\section{Boron delivery from diborane and borane}

Diborane in a hot reactor supplies boron to silicon by two routes: as intact $\mathrm{B_2H_6}$ and as $\mathrm{BH_3}$ formed by
\begin{equation}
\mathrm{B_2H_6}\rightleftharpoons 2\,\mathrm{BH_3},\qquad K=\frac{p_1^2}{p}.
\end{equation}
Here $p_1$ and $p$ are the equilibrium partial pressures of $\mathrm{BH_3}$ and $\mathrm{B_2H_6}$, so $K$ has the dimension of pressure. The premises are as follows.
\begin{itemize}
\item The gas is ideal, has one temperature $T$, and keeps its equilibrium composition up to the surface. These two molecules are its sole boron species.
\item $S_1$ and $S_2$ are the probabilities that an incident $\mathrm{BH_3}$ or $\mathrm{B_2H_6}$ molecule leaves all its boron on the surface. They do not depend on pressure or coverage, and no boron desorbs.
\item The mass of $\mathrm{BH_3}$ is $m$, and that of $\mathrm{B_2H_6}$ is $2m$.
\end{itemize}
The uptake $J$ counts boron atoms per unit area and time.

\subsection*{Problem 1: The two boron fluxes}

Derive the rate at which molecules of an ideal gas strike a surface, and express $J$ through $p$.

\paragraph{Solution.}
For molecules of mass $M$ and number density $p_M/(k_BT)$, where $p_M$ is their partial pressure, the Maxwell distribution of the velocity component $v$ towards the surface gives the incident flux
\begin{equation}
\Phi=\frac{p_M}{k_BT}\int_0^\infty v\,\sqrt{\frac{M}{2\pi k_BT}}\;e^{-Mv^2/(2k_BT)}\,dv .
\end{equation}
The integral equals $\sqrt{k_BT/(2\pi M)}$, hence
\begin{equation}
\Phi=\frac{p_M}{\sqrt{2\pi Mk_BT}} .
\end{equation}
A $\mathrm{BH_3}$ molecule that sticks delivers one boron atom, and a $\mathrm{B_2H_6}$ molecule delivers two. With $p_1=\sqrt{Kp}$,
\begin{equation}
J=\underbrace{\frac{S_1\sqrt{Kp}}{\sqrt{2\pi mk_BT}}}_{J_1}
+\underbrace{\frac{2S_2\,p}{\sqrt{4\pi mk_BT}}}_{J_2}.
\end{equation}
The borane term grows as $p^{1/2}$ and the diborane term as $p$.

\subsection*{Problem 2: The crossover pressure}

Find the pressure $p^*$ at which both routes deliver equal amounts of boron. Determine the local reaction order $n=d\ln J/d\ln p$ there and in the two limits.

\paragraph{Solution.}
Setting $J_1=J_2$ and cancelling $\sqrt{2\pi mk_BT}$ leaves
\begin{equation}
S_1\sqrt{Kp^*}=\sqrt2\,S_2\,p^* .
\end{equation}
Squaring and dividing by $p^*$ gives
\begin{equation}
\boxed{\,p^*=\frac{K S_1^2}{2S_2^2}\,}
\end{equation}
The factor 2 in the denominator combines two effects. Two boron atoms per diborane contribute a factor 4 after squaring, and the doubled mass divides it by 2.

Now let $x=\sqrt{p/p^*}$. Since $J_1\propto x$, $J_2\propto x^2$, and the two are equal at $x=1$,
\begin{equation}
J=\frac{J^*}{2}\,(x+x^2),\qquad
J^*=2S_1\sqrt{\frac{Kp^*}{2\pi mk_BT}} .
\end{equation}
Because $d\ln p=2\,d\ln x$,
\begin{equation}
n=\frac{1+2x}{2(1+x)} .
\end{equation}
Thus $n\to1/2$ for $p\ll p^*$, $n=3/4$ at $p=p^*$, and $n\to1$ for $p\gg p^*$. The fraction of the boron delivered as $\mathrm{BH_3}$ is $J_1/J=1/(1+x)$.

\subsection*{Problem 3: From equilibrium pressure to feed pressure}

The pressure $p$ is that of the diborane left after dissociation. Let $p_f$ be the diborane pressure before dissociation, at the same temperature and volume. Relate $p_f$ to $p$, and find when dissociation is slight at the crossover.

\paragraph{Solution.}
Two $\mathrm{BH_3}$ molecules come from one $\mathrm{B_2H_6}$ molecule, so conservation of boron at fixed $T$ and volume requires
\begin{equation}
p_f=p+\tfrac12p_1=p+\tfrac12\sqrt{Kp}.
\end{equation}
Inserting $p=p^*x^2$ gives
\begin{equation}
\frac{p_f}{p^*}=x^2+\delta x,\qquad
\delta=\frac12\sqrt{\frac{K}{p^*}}=\frac{S_2}{\sqrt2\,S_1}.
\end{equation}
The positive root is
\begin{equation}
x=\frac{-\delta+\sqrt{\delta^2+4p_f/p^*}}{2}.
\end{equation}
The dissociated fraction of the feed is
\begin{equation}
\alpha=\frac{p_1/2}{p_f}=\frac{\delta}{x+\delta}.
\end{equation}
At the crossover $x=1$, so $\alpha^*=\delta/(1+\delta)$ and the feed pressure is
\begin{equation}
p_f^*=p^*(1+\delta).
\end{equation}
Dissociation is slight there if $\delta\ll1$, that is, if $S_2\ll\sqrt2\,S_1$. Under this condition $p^*$ is also the crossover in feed pressure to leading order in $\delta$.

\subsection*{Problem 4: How wide is the half-order range?}

Find the order $n_f=d\ln J/d\ln p_f$ in the feed pressure. For $0<\delta<1$, locate its minimum and identify the range in which the order is close to one half.

\paragraph{Solution.}
Differentiating $\ln J$ and $\ln p_f$ with respect to $\ln x$ and taking the ratio yields
\begin{equation}
n_f=\frac{(1+2x)(x+\delta)}{(1+x)(2x+\delta)} .
\end{equation}
This tends to 1 both for $x\to0$ and for $x\to\infty$. Its logarithmic derivative simplifies to
\begin{equation}
\frac{d\ln n_f}{dx}=\frac{(1-\delta)(2x^2-\delta)}{(1+x)(1+2x)(x+\delta)(2x+\delta)} .
\end{equation}
For $0<\delta<1$ it changes from negative to positive at $x=\sqrt{\delta/2}$, which is therefore the minimum. Substitution gives
\begin{equation}
n_{\min}=\frac12\left(\frac{1+\sqrt{2\delta}}{1+\sqrt{\delta/2}}\right)^2 .
\end{equation}
The order in feed pressure approaches one half as $\delta\to0$, within the range $\delta\ll x\ll1$. Since $\delta^2p^*=K/4$, this range reads
\begin{equation}
\frac K4\ll p\ll p^* .
\end{equation}
The lower bound expresses slight dissociation, and the upper bound expresses delivery mainly by borane.

The two first-order limits differ in slope. From the expressions for $J$ and $p_f$,
\begin{equation}
\frac{J}{p_f}=\frac{J^*}{2p^*}\,\frac{1+x}{x+\delta}.
\end{equation}
The uptake per unit feed pressure is thus larger by the factor $1/\delta$ at full dissociation than in the limit of intact diborane. A first-order reading alone does not identify the molecule that delivers the boron.

\subsection*{Problem 5: Diborane doping of silicon in a hot-wall reactor}

A model reactor holds silicon wafers at 900 K. Its gas is treated as a batch of fixed volume that meets the premises above. For the dissociation, assume a reaction enthalpy $\Delta H^\circ$ of 160 kJ/mol and a reaction entropy $\Delta S^\circ$ of 140 J/(mol K), both independent of temperature, at a standard pressure $p^\circ$ of 100 kPa. Assume also $S_1=$ 0.01 and $S_2=$ 0.001. Find the crossover and the reaction order at diborane feed pressures of 0.01, 1 and 100 kPa.

\paragraph{Solution.}
The equilibrium constant in pressure units is
\begin{equation}
K=p^\circ\exp\!\left(-\frac{\Delta H^\circ-T\Delta S^\circ}{RT}\right),
\end{equation}
which gives 1.06 kPa. The boxed result then yields a crossover pressure $p^*$ of 53.2 kPa. With $\delta=$ 0.0707, the dissociated fraction at the crossover is 0.0660, and the corresponding feed pressure $p_f^*$ is 56.9 kPa.

For each feed pressure, the root from Problem 3 supplies $x$, from which $\alpha$, the borane share and $n_f$ follow. The last column shows the order obtained by setting $p=p_f$ in the formula for $n$, which ignores the loss of diborane by dissociation.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p_f$ (kPa) & $\alpha$ & $J_1/J$ & $n_f$ & $n$ with $p=p_f$\\
\hline
0.01 & 0.965 & 0.997 & 0.969 & 0.507\\
1 & 0.400 & 0.904 & 0.685 & 0.560\\
100 & 0.0503 & 0.428 & 0.806 & 0.789\\
\hline
\end{tabular}
\end{center}

At the lowest feed pressure more than nine tenths of the diborane is dissociated. Borane delivers most of the boron, yet the uptake is nearly first order in the feed, because $p_1$ approaches $2p_f$. Setting $p=p_f$ would wrongly predict an order near one half. At the highest feed pressure less than a tenth is dissociated, and intact diborane delivers more than half of the boron.

Between these limits, the smallest order in feed pressure is 0.671, reached at a feed of 2.59 kPa. It stays above one half because $\delta$ is finite: $K/4$ is 0.266 kPa, and the range from there to $p^*$ has a finite width.

The reaction order is plotted against the feed pressure $p_f$ at 900 K, with $K=$ 1.06 kPa, $S_1=$ 0.01 and $S_2=$ 0.001 held fixed, both as $n_f$ and as $n$ with $p=p_f$. The order $n_f$ falls from near 1 to its minimum below the crossover and then rises towards 1 again, whereas the formula that ignores the loss of diborane rises steadily from near one half. The two curves separate widely at low feed pressure and come together at high feed pressure.

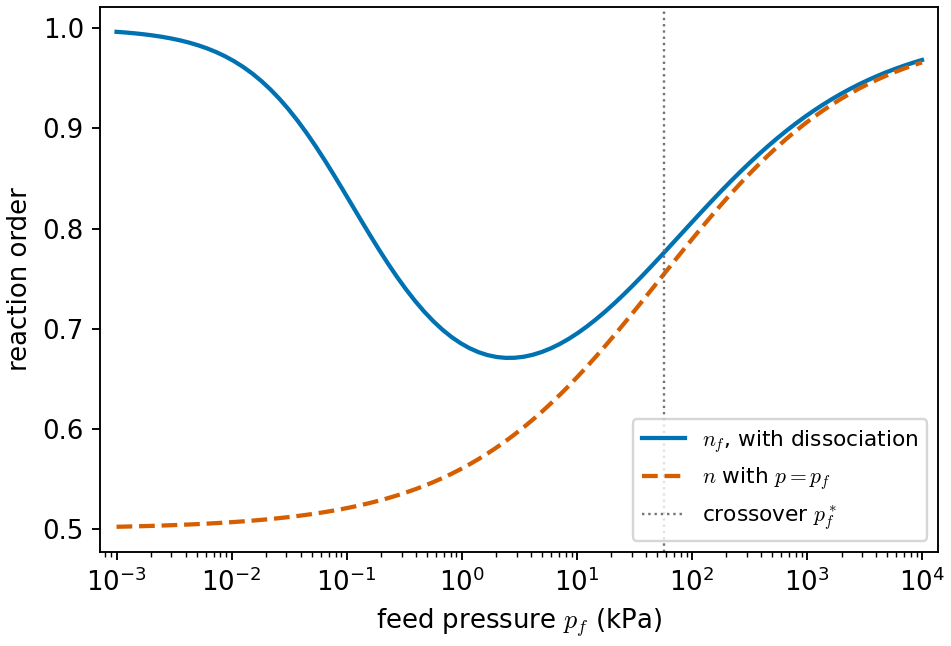

The temperature dependence of the crossover follows from that of $K$. If $S_1/S_2$ is independent of temperature,
\begin{equation}
\frac{d\ln p^*}{dT}=\frac{\Delta H^\circ}{RT^2}.
\end{equation}
In this model, $p^*$ rises at a rate of 2.38 percent per kelvin at 900 K. Heating therefore extends the range of borane delivery to higher equilibrium diborane pressures.